Student: A receiver on a 5 V supply has an input time constant of 5 ns, and ringing puts a 2 ns pulse on its input. If that pulse carries the input past the trip level, the gate should switch. Why would the width matter?

Lecturer: Because in our model the gate decides on a filtered copy of its input, and the copy needs time to move. An ideal voltage source drives the input. The input feeds, through a resistance R, a node with capacitance C to ground. R and C are constant at every voltage, and τ = RC. A decision element watches the node, draws no current, responds without delay and has a fixed trip level.

Student: The input can rest low or high, and the dangerous direction is opposite in the two cases. Do we need two calculations?

Lecturer: One will do if we count voltages from the resting level, positive toward the trip level. At rest no current flows in R, so the node and the input are at the same voltage. Let u(t) be the displacement of the input and x(t) that of the node. The distance from the resting level to the trip level is the trip displacement Vt > 0. With the current counted in the same sense,

C dx/dt = (u − x)/R.   (1)

The pulse is a rectangle: u = A > 0 for 0 < t < w, and u = 0 at other times. Before it arrives, x = 0.

Student: And what counts as failure? The node might cross the trip level very briefly.

Lecturer: We define failure as x > Vt at any instant, however brief. Touching Vt does not count. We want the critical amplitude Vc, the largest A that causes no failure at a given width w. We will find it once by timing the charging of the capacitor and once from the spectrum of the pulse.

First route: timing the charge

Lecturer: Ask how long the node takes to reach a given level while the pulse is on. At displacement x the current is (A − x)/R. It is positive as long as x < A, so the node rises. Raising it by dx takes the charge C dx, and therefore the time dt = RC dx/(A − x). Add these times from x = 0 up to a level X < A:

T(X) = τ ∫ dx/(A − x) = τ ln[A/(A − X)].   (2)

Student: That diverges as X approaches A. Has something gone wrong?

Lecturer: The divergence says that the node does not reach A in a finite time. So a pulse with A ≤ Vt causes no failure, whatever its width, and Vt is the static noise margin of the model at that resting level. For A > Vt the node reaches the trip level at the time T(Vt), provided that the pulse is still on.

Student: You are about to compare T(Vt) with w. But the node is still rising when the pulse ends. Why can't it coast across afterwards?

Lecturer: Equation (1) fixes the slope from the present values of x and u, so the earlier slope is not remembered. The current is finite, so x has no jump at t = w. From then on the current is −x/R, which drives x back toward zero. The highest value is therefore the one at t = w.

Now take A > Vt. If T(Vt) > w, the node turns back before it reaches the trip level. If T(Vt) = w, it touches the level and turns back. If T(Vt) < w, it arrives with the positive current (A − Vt)/R still flowing, and it crosses. Failure is thus equivalent to

τ ln[A/(A − Vt)] < w.   (3)

Student: That is a condition on a time. I wanted an amplitude, and A appears twice.

Lecturer: Divide by τ and exponentiate. Both sides are then positive, so taking reciprocals reverses the inequality and gives 1 − Vt/A > exp(−w/τ). Hence Vt/A < 1 − exp(−w/τ), and the gate fails when A > Vc, with

Vc = Vt/[1 − exp(−w/τ)].   (4)

The denominator lies between 0 and 1, so Vc > Vt. The criterion A > Vc therefore also classifies the pulses with A ≤ Vt correctly: none of them meets it.

Second route: the spectrum of the pulse

Student: That rested on following the node upward and arguing about where it turns round. Can you get the boundary without that argument?

Lecturer: Yes, and without using (2), (3) or (4). Decompose the pulse into sinusoids, pass each through the filter and add them again. With i² = −1 and angular frequency ω, take the Fourier convention

U(ω) = ∫ u(t) exp(−iωt) dt,   u(t) = (1/2π) ∫ U(ω) exp(iωt) dω,

both integrals running over the whole real axis. For a component exp(iωt) the capacitor has the impedance 1/(iωC). It forms a voltage divider with R, so the transfer function from input to node is

H(ω) = [1/(iωC)]/[R + 1/(iωC)] = 1/(1 + iωτ).

Integrating A exp(−iωt) from 0 to w gives the spectrum of the rectangle, U(ω) = A[1 − exp(−iωw)]/(iω). The node voltage is the inverse transform of HU:

x(t) = (A/2π) ∫ [exp(iωt) − exp(iω(t − w))]/[iω(1 + iωτ)] dω.   (5)

Student: There is an ω in the denominator, and your path runs straight through ω = 0.

Lecturer: The numerator vanishes there too, so the singularity is removable. By Cauchy's theorem we may bend the path into a small dip below the origin without changing the integral. On the bent path each of the two terms converges separately, because each falls as 1/ω² at large real ω. So we may split them:

x(t) = A[S(t) − S(t − w)],

S(t) = (1/2π) ∫ exp(iωt)/[iω(1 + iωτ)] dω along the bent path.

The integrand of S has simple poles at ω = 0 and at ω = i/τ. Both lie above the path.

Student: To use residues you have to close the path, and you cannot just choose the side that suits you.

Lecturer: The sign of t chooses it. For t ≤ 0 we have |exp(iωt)| ≤ 1 in the lower half plane. On a large semicircle there, the integrand falls at least as the inverse square of the radius while the length grows as the radius, so the arc contributes nothing in the limit. No pole is enclosed, and S(t) = 0.

For t > 0 the same estimate holds in the upper half plane, and the closed path runs counterclockwise round both poles. The residue at ω = 0 is 1/i. For the other pole write 1 + iωτ = iτ(ω − i/τ). Its residue is

exp(−t/τ)/[i · (i/τ) · iτ] = −exp(−t/τ)/i.

Multiply the sum of the residues by 2πi and by the prefactor 1/2π. The result is S(t) = 1 − exp(−t/τ) for t > 0. Subtracting the delayed copy gives

x(t) = 0   for t ≤ 0,
x(t) = A[1 − exp(−t/τ)]   for 0 ≤ t ≤ w,
x(t) = A[exp(w/τ) − 1] exp(−t/τ)   for t ≥ w.   (6)

Student: The trip level has not appeared at all.

Lecturer: It enters in the last step. The second line of (6) increases with t, the third decreases, and they agree at t = w. The peak is therefore A[1 − exp(−w/τ)]. Call the peak per unit amplitude the peak gain, G = 1 − exp(−w/τ). Failure means AG > Vt, so

Vc = Vt/G = Vt/[1 − exp(−w/τ)],

which is (4) again. The first route fixed a level and solved for a time. This one found the whole waveform and read off its maximum.

The two ends of the boundary

Student: I distrust the narrow end. As w goes to zero, Vc grows without limit. Does anything stay finite?

Lecturer: The area of the pulse does. Put s = w/τ and expand the exponential:

Vc w = Vt τ s/[1 − exp(−s)] = Vt τ (1 + s/2 + s²/12 + …).   (7)

For w ≪ τ, Vc w tends to Vt τ. At the other end, w ≫ τ, the exponential in (4) vanishes and Vc tends to the static margin Vt. A narrow pulse is judged by its area and a wide one by its height.

Student: Why the area? And if I use Vt τ/w at a finite width, on which side do I err?

Lecturer: A charge balance answers both. Multiply (1) by R and integrate from 0 to w for the critical pulse, which ends with x = Vt:

Vc w = Vt τ + ∫ x dt.

Divided by R, the first term on the right is the charge C Vt that the capacitor needs. The second accounts for the current lost because the rising node reduces the voltage across R. During the pulse x lies between 0 and Vt, so the integral lies between 0 and Vt w. Therefore

Vt τ/w < Vc < Vt τ/w + Vt.   (8)

The area rule underestimates the critical amplitude, and by less than Vt.

A bend around w = τ separates the pulses judged by their area from those judged by their height. You see it in the plot of Vc/Vt from (4) against w/τ on logarithmic axes, where every pulse above that curve causes failure. The curve stays between the two bounds in (8), approaching the area rule for narrow pulses and the static margin for wide ones.

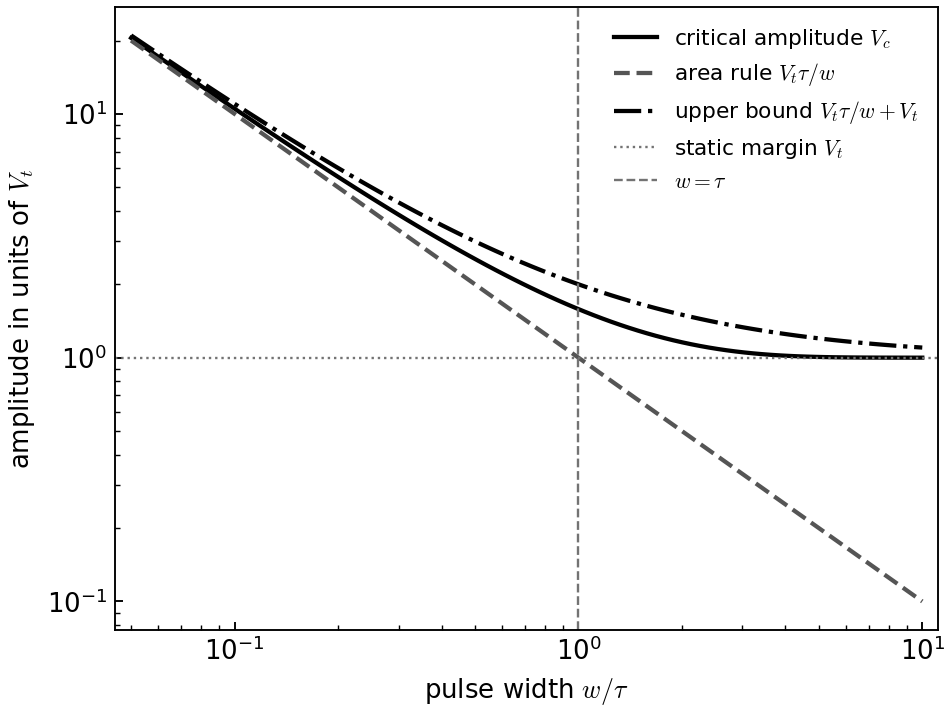

The receiver in numbers

Student: Then does my 2 ns pulse upset the receiver or not?

Lecturer: We need a trip level and a pulse height. Assume that the input rests at ground or at the 5 V supply, that the trip level is 1.5 V, and that the pulse is 4 V high. The results belong to this assumed model. With w/τ = 0.400 the peak gain is G = 0.330. In the low state Vt = 1.5 V, and (4) gives Vc = 4.55 V. The pulse is below that. It lifts the node to 1.32 V, short of the trip level. The first route says the same: by (2) the pulse would have to last more than 2.35 ns.

Student: But it is well past the static margin, and the area rule gives Vt τ/w = 3.75 V. Both would have rejected it.

Lecturer: Both are lower bounds on Vc, so exceeding them does not establish failure. Here the area rule is low by 17.6 percent. At a width of 0.2 ns the critical area is 7.65 V ns, against the limit Vt τ = 7.50 V ns. At a width of 20 ns the critical amplitude is 1.53 V, against the static margin of 1.5 V.

Student: And a pulse of the full supply swing?

Lecturer: From the low state it reaches the trip level after 1.78 ns, so at a width of 2 ns it causes failure. From the high state the trip displacement is 3.50 V and Vc = 10.6 V, which exceeds the supply. No rectangle of this width that stays between the rails upsets the high state.

Student: I said ringing, though. Its lobes are rounded, and more lobes follow the first.

Lecturer: Take the rounding first. By the convolution theorem,

x(t) = ∫ h(t − t′) u(t′) dt′,

where the impulse response h = dS/dt is exp(−t/τ)/τ for t > 0 and zero for t < 0. Since h is nowhere negative, lowering the input at any time cannot raise x at any time. A single lobe of any shape that fits under a rectangle of width w and height Vc therefore causes no failure.

For the later lobes, model the ringing as adjoining rectangles of width w and heights A, −rA, r²A and so on, with 0 < r ≤ 1. Write q = exp(−w/τ). By (6), a lobe contributes its height times 1 − q at its own end, and that contribution shrinks by a factor q in each further width. At the end of lobe n the contributions form a geometric sum:

xₙ = A(1 − q)[qⁿ⁻¹ − r qⁿ⁻² + … + (−r)ⁿ⁻¹] = A(1 − q)[qⁿ − (−r)ⁿ]/(q + r).

Because qⁿ ≤ q and rⁿ ≤ r, we have |xₙ| ≤ A(1 − q) = x₁. Within a lobe the node moves monotonically toward a constant input, so its extremes lie at the lobe ends. The first lobe thus decides, and (4) is the boundary for this whole train. With an assumed r = 0.6, our pulse gives x₁ = 1.32 V, x₂ = 0.0927 V and x₃ = 0.537 V.

What each route assumes

Student: I still question the word independent. Both routes describe the same resistor and capacitor.

Lecturer: They are independent as calculations, since neither uses a result of the other. They share the circuit, the rectangular pulse, the resting start and the definition of failure by a fixed, instantaneous threshold. Their agreement checks the mathematics, and those shared premises remain premises. The routes differ in which properties of the circuit they use.

The first route uses the fact that one number, x, is the whole state. It needs a charging current I(A, x) that depends on the present input and on x, stays positive on the way to the trip level, and is replaced by a restoring current when the pulse ends. The boundary is then

w = ∫ C dx/I(A, x), from x = 0 to Vt.   (9)

We added no solutions together. Linearity entered when we put I = (A − x)/R to evaluate the integral.

Student: Show me a case where that distinction changes the answer.

Lecturer: Let the magnitude of the current be capped at Imax. Doubling the input no longer doubles the response, so there is no transfer function and the second route cannot start. The timing argument still applies, and the integral in (9) is at least C Vt/Imax. A pulse shorter than that causes no failure at any amplitude, so the area law is lost. With an assumed cap Imax/C = 0.5 V/ns, this minimum time is 3 ns in the low state, longer than your pulse.

Student: Then the first route looks the stronger one. What does the second have that it lacks?

Lecturer: The second does not need a single state variable. It needs superposition, to add the sinusoids, and time invariance, so that each frequency is multiplied by a fixed H(ω). It also takes the filter to be causal and stable, which in our convention puts the poles of H in the upper half plane. For such a filter Vc = Vt/G, with G the maximum of the response to a pulse of unit height, wherever that maximum occurs.

Take two identical sections separated by an ideal buffer, so that H = 1/(1 + iωτ)². The pole at i/τ is now double, with residue −(1 + t/τ) exp(−t/τ)/i, and for t > 0

S(t) = 1 − (1 + t/τ) exp(−t/τ).

Its slope is t exp(−t/τ)/τ², so the output rises throughout the pulse. After the pulse, the slope of S(t) − S(t − w) has the sign of qt − (t − w). The peak therefore comes at tp = w/(1 − q), which is later than w, and substitution gives G = (1/q − 1) exp(−tp/τ). With the same τ in each section, your pulse peaks at 6.07 ns, and the low state has Vc = 10.3 V.

Student: So that node does coast, as I suspected at the start.

Lecturer: It does. When the pulse ends, the first node is at A(1 − q), above the second at A[1 − (1 + w/τ)q], so the buffer keeps charging the second capacitor. The step of the first route that put the maximum at t = w fails there.

Student: One premise is still hidden. In the first route the resting start is the lower limit of the integral. Where did you use it in the second?

Lecturer: In writing x as the inverse transform of HU. The general solution of (1) contains a further term K exp(−t/τ). Unless K = 0, it grows without bound as t → −∞ and has no Fourier transform, so (5) selects K = 0. If an earlier disturbance leaves the node at x₀ < Vt when the pulse begins, the second route must add x₀ exp(−t/τ) for t ≥ 0. The critical condition becomes A(1 − q) + x₀q = Vt. The first route moves its lower limit to x₀ and finds w = τ ln[(A − x₀)/(A − Vt)]. Either equation gives

Vc = (Vt − x₀q)/(1 − q).   (10)

An assumed residue x₀ = 0.5 V lowers the critical amplitude of the low state to 3.53 V, and the 4 V pulse that was harmless from rest now causes failure. With x₀ = 0, (10) reduces to (4): the boundary for a rectangular pulse applied to one linear first-order section that starts at rest and is read by a fixed threshold.